# The Gross–Pitaevskii equation and its virial identities

## Setting and result

Take $N$ identical bosons of mass $m$, all in one internal state, at zero temperature in the trap

$$V(\mathbf r)=\tfrac12 m\left(\omega_x^2x^2+\omega_y^2y^2+\omega_z^2z^2\right).$$

The atoms interact through a short-range force with s-wave scattering length $a>0$. Our sign convention is that the s-wave phase shift tends to $-ka$ at small relative wave number $k$, so that the scattering amplitude tends to $-a$.

We describe the gas by one complex function $\psi(\mathbf r)$, with density $n=|\psi|^2$ and $\int n\,d^3r=N$. We assume that $N\gg1$, that the gas is dilute ($na^3\ll1$), and that $\psi$ varies slowly over the range of the force. Solutions are taken to be smooth and to decay fast enough for surface terms to vanish. For each axis $i=x,y,z$ define

$$K_i=\frac{\hbar^2}{2m}\int|\partial_i\psi|^2\,d^3r,\qquad U_i=\frac{m\omega_i^2}{2}\int x_i^2\,n\,d^3r .$$

The kinetic, trap and interaction energies are $E_{\rm kin}=\sum_iK_i$, $E_{\rm trap}=\sum_iU_i$ and $E_{\rm int}=\frac g2\int n^2\,d^3r$. Their sum is

$$E[\psi]=\int\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+V|\psi|^2+\frac g2|\psi|^4\right]d^3r .\tag{1}$$

Each of the two routes below leads to the stationary Gross–Pitaevskii (GP) equation,

$$\mathcal H\psi\equiv\left[-\frac{\hbar^2}{2m}\nabla^2+V+g|\psi|^2\right]\psi=\mu\psi,\qquad g=\frac{4\pi\hbar^2a}{m},\tag{2}$$

to the identity for the chemical potential $\mu$,

$$N\mu=E_{\rm kin}+E_{\rm trap}+2E_{\rm int},\tag{3}$$

and to one virial identity for each axis,

$$2K_i-2U_i+E_{\rm int}=0 .\tag{4}$$

The sum of (4) over the three axes is

$$2E_{\rm kin}-2E_{\rm trap}+3E_{\rm int}=0 .\tag{5}$$

## Route 1: minimising the energy

### The coupling from a level shift

We replace the true force by a contact term $g\,\delta(\mathbf r_1-\mathbf r_2)$, to be used in first-order expectation values. We fix $g$ by requiring that it give the same energy shift to a pair of atoms as the true force does.

The relative motion has reduced mass $m/2$ and hence energy $\hbar^2k^2/m$. Enclose it in a hard sphere whose radius $L$ is much larger than $a$ and than the range of the force. Outside that range the low-energy s-wave is proportional to $\sin[k(r-a)]/r$. For the level that corresponds to the lowest free level, the wall requires $k=\pi/(L-a)$. To first order in $a/L$ the shift is

$$\Delta E=\frac{\pi^2\hbar^2}{m}\left[\frac1{(L-a)^2}-\frac1{L^2}\right]\simeq\frac{2\pi^2\hbar^2a}{mL^3}.$$

The normalised free state is $\phi_0=\sin(\pi r/L)/(r\sqrt{2\pi L})$, so the contact term shifts the level by $g|\phi_0(0)|^2=g\pi/(2L^3)$. Equating the two shifts cancels $L$ and gives $g=4\pi\hbar^2a/m$.

### The energy functional

Restrict the many-body wave function to products $\prod_{j=1}^N\phi(\mathbf r_j)$ of one normalised orbital $\phi$. Each of the $N$ atoms contributes the same one-body energy, and each of the $N(N-1)/2$ pairs contributes $g\int|\phi|^4d^3r$:

$$\langle H\rangle=N\int\left[\frac{\hbar^2}{2m}|\nabla\phi|^2+V|\phi|^2\right]d^3r+\frac{N(N-1)}{2}\,g\int|\phi|^4\,d^3r .$$

With $\psi=\sqrt N\,\phi$ the last term is $(1-1/N)\,E_{\rm int}$. For $N\gg1$ we replace $1-1/N$ by 1 and obtain the functional (1).

### The stationarity condition

Assume that the minimum of $E$ at fixed $N$ is attained. With a Lagrange multiplier $\mu$, the minimiser makes $E-\mu\int|\psi|^2d^3r$ stationary under arbitrary variations $\psi\to\psi+\epsilon\eta$ with real $\epsilon$. To first order in $\epsilon$,

$$\delta\left(E-\mu N\right)=2\epsilon\,{\rm Re}\int\left[\frac{\hbar^2}{2m}\nabla\eta^*\cdot\nabla\psi+\left(V+g|\psi|^2-\mu\right)\eta^*\psi\right]d^3r .$$

The quartic term has lost its factor $\frac12$ because $\delta|\psi|^4=2|\psi|^2\,\delta|\psi|^2$. An integration by parts turns the right side into $2\epsilon\,{\rm Re}\int\eta^*(\mathcal H\psi-\mu\psi)\,d^3r$. This must vanish for every complex $\eta$, so $\mathcal H\psi=\mu\psi$, which is (2).

Along a family of solutions that is differentiable in $N$, the same first variation gives

$$\frac{dE}{dN}=2\,{\rm Re}\int\frac{\partial\psi^*}{\partial N}\,\mathcal H\psi\,d^3r=\mu\,\frac{d}{dN}\int|\psi|^2d^3r=\mu .$$

The multiplier is therefore the chemical potential.

### Scaling the amplitude

Choose the variation $\psi\to s\psi$ with real $s$. The kinetic energy, the trap energy and the norm are quadratic in $\psi$, while the interaction energy is quartic. The stationary quantity becomes

$$s^2\left(E_{\rm kin}+E_{\rm trap}-\mu N\right)+s^4E_{\rm int}.$$

Its derivative at $s=1$ is $2(E_{\rm kin}+E_{\rm trap}-\mu N)+4E_{\rm int}$. Setting this to zero gives (3).

### Scaling one coordinate

Now compress the minimiser along $x$:

$$\psi_\lambda(x,y,z)=\lambda^{1/2}\,\psi(\lambda x,y,z),\qquad\lambda>0 .$$

The substitution $x'=\lambda x$ shows that the norm does not change, and neither do $K_y$, $K_z$, $U_y$ and $U_z$. The two derivatives in $K_x$ bring a factor $\lambda^2$, and the $x^2$ in $U_x$ brings $\lambda^{-2}$. In $E_{\rm int}$ the fourth power of the prefactor gives $\lambda^2$ and the volume element gives $\lambda^{-1}$. Hence

$$E[\psi_\lambda]=\lambda^2K_x+\lambda^{-2}U_x+\lambda E_{\rm int}+K_y+K_z+U_y+U_z .$$

Every $\psi_\lambda$ holds $N$ atoms, so this function of $\lambda$ has its minimum at $\lambda=1$. The vanishing of its derivative there reads $2K_x-2U_x+E_{\rm int}=0$. The same argument along $y$ and $z$ completes (4), and the sum is (5).

## Route 2: field dynamics and momentum balance

### The equation of motion

Start from the Bose field, with $[\hat\Psi(\mathbf r),\hat\Psi^\dagger(\mathbf r')]=\delta(\mathbf r-\mathbf r')$, and the Hamiltonian

$$\hat H=\int\hat\Psi^\dagger h\,\hat\Psi\,d^3r+\frac12\iint\hat\Psi^\dagger(\mathbf r)\hat\Psi^\dagger(\mathbf r')\,W(\mathbf r-\mathbf r')\,\hat\Psi(\mathbf r')\hat\Psi(\mathbf r)\,d^3r\,d^3r' .$$

Here $h=-\hbar^2\nabla^2/2m+V$, and $W$ is an even, short-range effective pair potential. We take $W$ weak enough for the first Born approximation and choose it to reproduce the scattering length $a$.

In the Heisenberg equation $i\hbar\,\partial_t\hat\Psi=[\hat\Psi,\hat H]$, the commutator with the two creation operators of the pair term gives two contributions. They are equal because $W$ is even, and their sum cancels the factor $\frac12$:

$$i\hbar\,\partial_t\hat\Psi(\mathbf r)=h\hat\Psi(\mathbf r)+\int W(\mathbf r-\mathbf r')\,\hat\Psi^\dagger(\mathbf r')\hat\Psi(\mathbf r')\hat\Psi(\mathbf r)\,d^3r' .$$

Take the expectation value and write $\Psi(\mathbf r,t)=\langle\hat\Psi(\mathbf r,t)\rangle$. In a coherent state, which is an eigenstate of the annihilation field, normally ordered products factorise:

$$\langle\hat\Psi^\dagger(\mathbf r')\hat\Psi(\mathbf r')\hat\Psi(\mathbf r)\rangle=|\Psi(\mathbf r')|^2\,\Psi(\mathbf r).$$

We impose this factorisation at all times as the closure of the equation. Since $\Psi$ varies slowly over the range of $W$, the remaining integral is $g|\Psi(\mathbf r)|^2$ with $g=\int W\,d^3r$. The result is the time-dependent GP equation,

$$i\hbar\,\partial_t\Psi=\left[-\frac{\hbar^2}{2m}\nabla^2+V+g|\Psi|^2\right]\Psi=\mathcal H\Psi .\tag{6}$$

In this route $n$, $\mathcal H$ and the energies are evaluated with $\Psi$ in place of $\psi$.

### The coupling from the scattering amplitude

For reduced mass $m/2$, the Born amplitude at zero momentum transfer is

$$f=-\frac{m/2}{2\pi\hbar^2}\int W\,d^3r=-\frac{mg}{4\pi\hbar^2}.$$

The condition $f=-a$ gives $g=4\pi\hbar^2a/m$. We call a solution stationary if it has the form $\Psi=\psi(\mathbf r)\,e^{-i\mu t/\hbar}$ with real $\mu$. Inserting this form in (6) gives (2), with $\mu/\hbar$ the rate at which the phase turns.

### Particle balance and the phase

Multiply (6) by $\Psi^*$. The imaginary part is the continuity equation,

$$\partial_tn+\nabla\cdot\mathbf j=0,\qquad\mathbf j=\frac\hbar m\,{\rm Im}(\Psi^*\nabla\Psi),\tag{7}$$

so $N$ is conserved. For the real part use ${\rm Re}(\Psi^*\nabla^2\Psi)=\frac12\nabla^2n-|\nabla\Psi|^2$:

$${\rm Re}\left(i\hbar\,\Psi^*\partial_t\Psi\right)=\frac{\hbar^2}{2m}|\nabla\Psi|^2-\frac{\hbar^2}{4m}\nabla^2n+Vn+gn^2 .$$

For a stationary solution the left side is $\mu n$. On integration over space the Laplacian drops out and $\int gn^2d^3r=2E_{\rm int}$, which gives (3).

### Momentum balance

Differentiate the current and eliminate the time derivatives with (6):

$$m\,\partial_tj_i={\rm Re}\left[(\mathcal H\Psi)^*\partial_i\Psi-\Psi^*\partial_i(\mathcal H\Psi)\right].$$

The multiplicative part of $\mathcal H$ contributes $-n\,\partial_i(V+gn)=-n\,\partial_iV-\partial_i(gn^2/2)$. The kinetic part contributes $-\hbar^2/2m$ times

$${\rm Re}\left[\nabla^2\Psi^*\,\partial_i\Psi-\Psi^*\partial_i\nabla^2\Psi\right]=2\sum_k\partial_k\,{\rm Re}\left(\partial_i\Psi^*\partial_k\Psi\right)-\tfrac12\,\partial_i\nabla^2n ,$$

an identity that follows from the product rule. Every term except the trap force is thus a divergence:

$$m\,\partial_tj_i+\sum_k\partial_k\Pi_{ik}=-n\,\partial_iV,\tag{8}$$

with the momentum flux tensor

$$\Pi_{ik}=\frac{\hbar^2}{m}\,{\rm Re}\left(\partial_i\Psi^*\partial_k\Psi\right)+\delta_{ik}\left(\frac{gn^2}{2}-\frac{\hbar^2}{4m}\nabla^2n\right).$$

The interaction enters this tensor as an isotropic pressure $gn^2/2$.

### The second moment of the density

Define $S_i=\frac m2\int x_i^2\,n\,d^3r$; repeated indices are not summed. Equation (7) and an integration by parts give $\dot S_i=m\int x_i\,j_i\,d^3r$. A second time derivative, with (8) and another integration by parts, gives

$$\ddot S_i=\int\Pi_{ii}\,d^3r-\int n\,x_i\,\partial_iV\,d^3r .$$

In the first integral the gradient term yields $2K_i$, the pressure yields $E_{\rm int}$, and the Laplacian yields zero. In the harmonic trap $x_i\partial_iV=m\omega_i^2x_i^2$, so the second integral is $2U_i$. Therefore

$$\ddot S_i=2K_i-2U_i+E_{\rm int}.\tag{9}$$

A stationary solution has a time-independent density, so $\ddot S_i=0$. This is (4), and the sum over the axes is (5).

## What each route assumes

Both routes use zero temperature, $N\gg1$, a dilute gas, a slowly varying wave function and vanishing surface terms. Both take as a premise that one function describes all the atoms and that the force enters through $a$ alone. They differ in how these premises are imposed.

| | Route 1 | Route 2 |
|---|---|---|
| Many-body premise | Product of $N$ identical orbitals | Coherent-state factorisation at all times |
| Particle number | Fixed at $N$ | Mean value $N$, conserved by (7) |
| Coupling | Contact term matched to a two-atom level shift | Weak potential matched to the scattering amplitude |
| Principle | The energy has an attained minimum | The field obeys the Heisenberg equation |
| Meaning of $\mu$ | Lagrange multiplier, equal to $dE/dN$ | $\hbar$ times the rate of phase rotation |
| Origin of (4) | Stationarity under a dilation | First moment of the momentum balance |
| States covered | The minimiser and other stationary points of (1) at fixed $N$ | Stationary solutions for (2)–(5), moving ones for (9) |

**The sign of the coupling.** Route 1 needs $g\ge0$ for a global minimum to exist. Compressing all three axes by $\lambda$ gives the energy $\lambda^2E_{\rm kin}+\lambda^{-2}E_{\rm trap}+\lambda^3E_{\rm int}$, which for $g<0$ falls without bound as $\lambda\to\infty$. Route 2 makes no use of the sign of $g$: for either sign, (7)–(9) follow from (6) for smooth solutions with vanishing surface terms.

**The shape of the trap.** Neither route uses the harmonic form of $V$ to obtain (2) or (3). For a general smooth confining trap, the dilation of Route 1 changes the trap energy to $\int V(x/\lambda,y,z)\,n\,d^3r$, whose derivative at $\lambda=1$ is $-\int n\,x\,\partial_xV\,d^3r$. Both routes then give $2K_i+E_{\rm int}=\int n\,x_i\,\partial_iV\,d^3r$ in place of (4).

**Identifying the ground state.** Route 2 does not rank its solutions by energy, but for $g>0$ a positive solution $\psi$ of (2) is the minimiser of Route 1. To see this, hold $\mathcal H$ fixed at the density $\psi^2$. A positive eigenfunction of a Schrödinger operator with a confining potential is its ground state, so $\langle\chi|\mathcal H|\chi\rangle\ge\mu N$ for any $\chi$ holding $N$ atoms. Using (3) and completing the square,

$$E[\chi]-E[\psi]=\langle\chi|\mathcal H|\chi\rangle-\mu N+\frac g2\int\left(|\chi|^2-\psi^2\right)^2d^3r\ \ge\ 0 .$$

## The release energy

Let the gas be in its ground state, and switch off the trap suddenly at $t=0$. The wave function is unchanged at that instant and the trap energy is removed, which leaves the release energy

$$E_{\rm rel}=E_{\rm kin}+E_{\rm int}.$$

The definition of $E$ and the identities (3) and (5) are three linear equations for the three parts of the energy in the trap. Their solution is

$$E_{\rm kin}=\frac{7E-5N\mu}{4},\qquad E_{\rm trap}=\frac{E+N\mu}{4},\qquad E_{\rm int}=N\mu-E .$$

It follows that

$$E_{\rm rel}=\frac{3E-N\mu}{4}=\frac{2E+E_{\rm kin}}{5}.\tag{10}$$

During the expansion, (6) with $V=0$ conserves the sum $E_{\rm kin}(t)+E_{\rm int}(t)$. Its rate of change is $2\,{\rm Re}\int\partial_t\Psi^*\,\mathcal H\Psi\,d^3r$, and the integrand, $(i/\hbar)|\mathcal H\Psi|^2$, is imaginary.

This conserved energy fixes the speed at which the root-mean-square radius grows at late times. Put $S=\sum_iS_i=\frac12Nm\langle r^2\rangle$. With the trap off, (9) gives

$$\ddot S=2E_{\rm rel}+E_{\rm int}(t)\ge2E_{\rm rel}.$$

The ground state is real and carries no current, so $\dot S(0)=0$, and two integrations bound $S$ from below. For an upper bound, the Cauchy–Schwarz inequality applied to $\dot S=m\int\mathbf r\cdot\mathbf j\,d^3r$ gives $\dot S\le2\sqrt{S\,E_{\rm kin}(t)}$. Since $E_{\rm kin}(t)\le E_{\rm rel}$, we have $d\sqrt S/dt\le\sqrt{E_{\rm rel}}$. Together,

$$S(0)+E_{\rm rel}\,t^2\ \le\ S(t)\ \le\ \left(\sqrt{S(0)}+\sqrt{E_{\rm rel}}\;t\right)^2 .$$

Both bounds divided by $t^2$ tend to $E_{\rm rel}$. The root-mean-square radius therefore grows at late times as $v_\infty t$, with

$$v_\infty=\sqrt{\frac{2E_{\rm rel}}{Nm}}.\tag{11}$$

## A cigar-shaped sodium-23 condensate

Equation (10) lets us bracket the release energy without solving (2). We need one lower and one upper bound on the ground-state energy $E$.

### Lower bound: the Thomas–Fermi profile

The Thomas–Fermi (TF) density is $n_{\rm TF}=(\mu_{\rm TF}-V)/g$ where this is positive, and zero elsewhere. It minimises $E_{\rm trap}+E_{\rm int}$ at fixed $N$, because any other density $n\ge0$ with the same $N$ raises that sum by

$$\int\left(V+gn_{\rm TF}-\mu_{\rm TF}\right)(n-n_{\rm TF})\,d^3r+\frac g2\int(n-n_{\rm TF})^2\,d^3r .$$

The first integrand vanishes inside the TF cloud and is non-negative outside it.

The cloud is an ellipsoid with semi-axes $R_i=\sqrt{2\mu_{\rm TF}/(m\omega_i^2)}$. With $u^2=\sum_ix_i^2/R_i^2$, the integrals reduce to

$$J_p=\int_0^1u^2(1-u^2)^p\,du,\qquad J_0=\frac13,\qquad J_p=\frac{2p}{2p+3}\,J_{p-1}.$$

The normalisation $N=4\pi R_xR_yR_z\,J_1\,\mu_{\rm TF}/g$ gives

$$\mu_{\rm TF}=\frac{\hbar\bar\omega}{2}\left(\frac{15Na}{\bar a}\right)^{2/5},\qquad\bar\omega=(\omega_x\omega_y\omega_z)^{1/3},\qquad\bar a=\sqrt{\frac{\hbar}{m\bar\omega}} .$$

The trap energy per atom is $\mu_{\rm TF}(J_1-J_2)/J_1=\frac37\mu_{\rm TF}$, and the interaction energy per atom is $\mu_{\rm TF}J_2/(2J_1)=\frac27\mu_{\rm TF}$. These values satisfy (3) and (5) with the kinetic term set to zero. Their sum gives $E_{\rm TF}=\frac57N\mu_{\rm TF}$, and the GP ground state obeys $E\ge E_{\rm TF}+E_{\rm kin}$.

### Upper bound: a trial function

Stretch the semi-axes to $bR_i$, so that now $u^2=\sum_ix_i^2/(bR_i)^2$. Take $\chi=A(1-u^2)$ for $u<1$ and zero outside, with $N=4\pi b^3R_xR_yR_z\,A^2J_2$. This function is continuous and has a finite kinetic energy. Its trap, interaction and kinetic energies per atom are, in that order,

$$b^2\mu_{\rm TF}\,\frac{J_2-J_3}{J_2},\qquad\frac{\mu_{\rm TF}}{b^3}\,\frac{J_1J_4}{2J_2^2},\qquad\frac{\hbar^2}{2m}\,\frac{4}{5J_2}\sum_i\frac{1}{3b^2R_i^2}.$$

Adding them gives

$$\frac{E_{\rm var}}{N\mu_{\rm TF}}=\frac{b^2}{3}+\frac{14}{33\,b^3}+\frac{7\hbar^2\sum_i\omega_i^2}{8\,b^2\mu_{\rm TF}^2}.$$

Any $b$ yields $E\le E_{\rm var}$. We choose $b^5=21/11$, which minimises the sum of the first two terms.

The two bounds imply $E_{\rm TF}\le E\le E_{\rm var}$ and $0\le E_{\rm kin}\le E_{\rm var}-E_{\rm TF}$. Inserting them in (10),

$$\frac27N\mu_{\rm TF}\ \le\ E_{\rm rel}\ \le\ \frac{3E_{\rm var}-E_{\rm TF}}{5}.\tag{12}$$

### Numbers for a model cloud

Take 5 × 10⁶ atoms of mass 22.99 amu. The trap has $\omega_x=\omega_y=\omega_\perp$, with a radial frequency $\omega_\perp/2\pi$ of 250 Hz and an axial frequency $\omega_z/2\pi$ of 20 Hz. The scattering length is an assumed model parameter, set to 3 nm, so the values below belong to this model of a sodium-23 cloud. Energies are divided by the Boltzmann constant $k_B$.

| Quantity | Value |
|---|---|
| $\mu_{\rm TF}/k_B$ | 270 nK |
| Radial semi-axis $R_\perp$ | 8.89 µm |
| Axial semi-axis $R_z$ | 111 µm |
| Aspect ratio $R_z/R_\perp=\omega_\perp/\omega_z$ | 12.5 |
| Central TF density $n_0=\mu_{\rm TF}/g$ | 3.39 × 10¹⁴ cm⁻³ |
| Gas parameter $n_0a^3$ | 9.2 × 10⁻⁶ |
| $E_{\rm TF}/(Nk_B)$ | 192.8 nK |
| $E_{\rm var}/(Nk_B)$ | 194.9 nK |

The gas parameter is much smaller than 1, as the premise of diluteness requires. By (12), the release energy per atom $E_{\rm rel}/(Nk_B)$ lies between 77.1 nK and 78.4 nK. The GP value thus exceeds the TF value $\frac27\mu_{\rm TF}$ per atom by at most 1.7 %.

The upper bound in (12) is compared with the lower, TF bound in the figure, where both are plotted per atom against $N$ for the same trap (250 Hz and 20 Hz) and $a$ = 3 nm; the GP release energy lies between the curves. The TF value grows as $N^{2/5}$, and relative to it the kinetic term of $E_{\rm var}$ falls as $N^{-4/5}$. The bracket is therefore wide for small clouds and narrow for large ones, such as the model cloud marked by the vertical line.

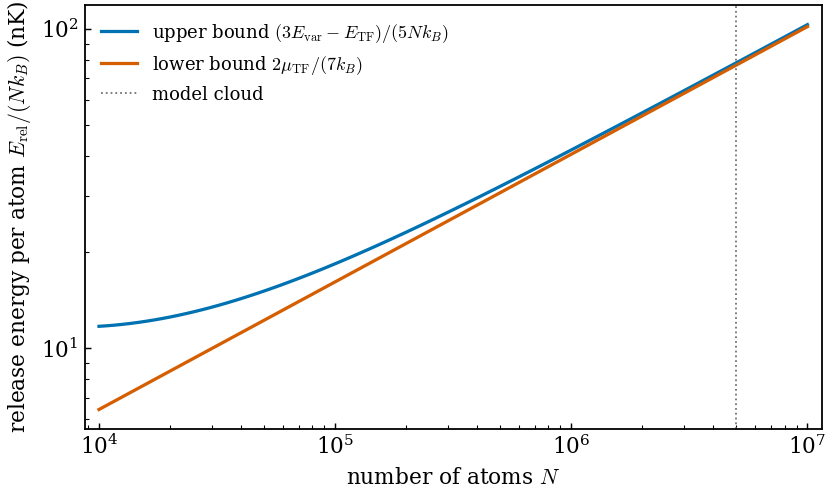

Before release, the kinetic energy makes up at most 2.8 % of $E_{\rm rel}$, and the rest is interaction energy. By (11), the root-mean-square radius of the released cloud grows at late times with a speed between 7.47 mm/s and 7.53 mm/s.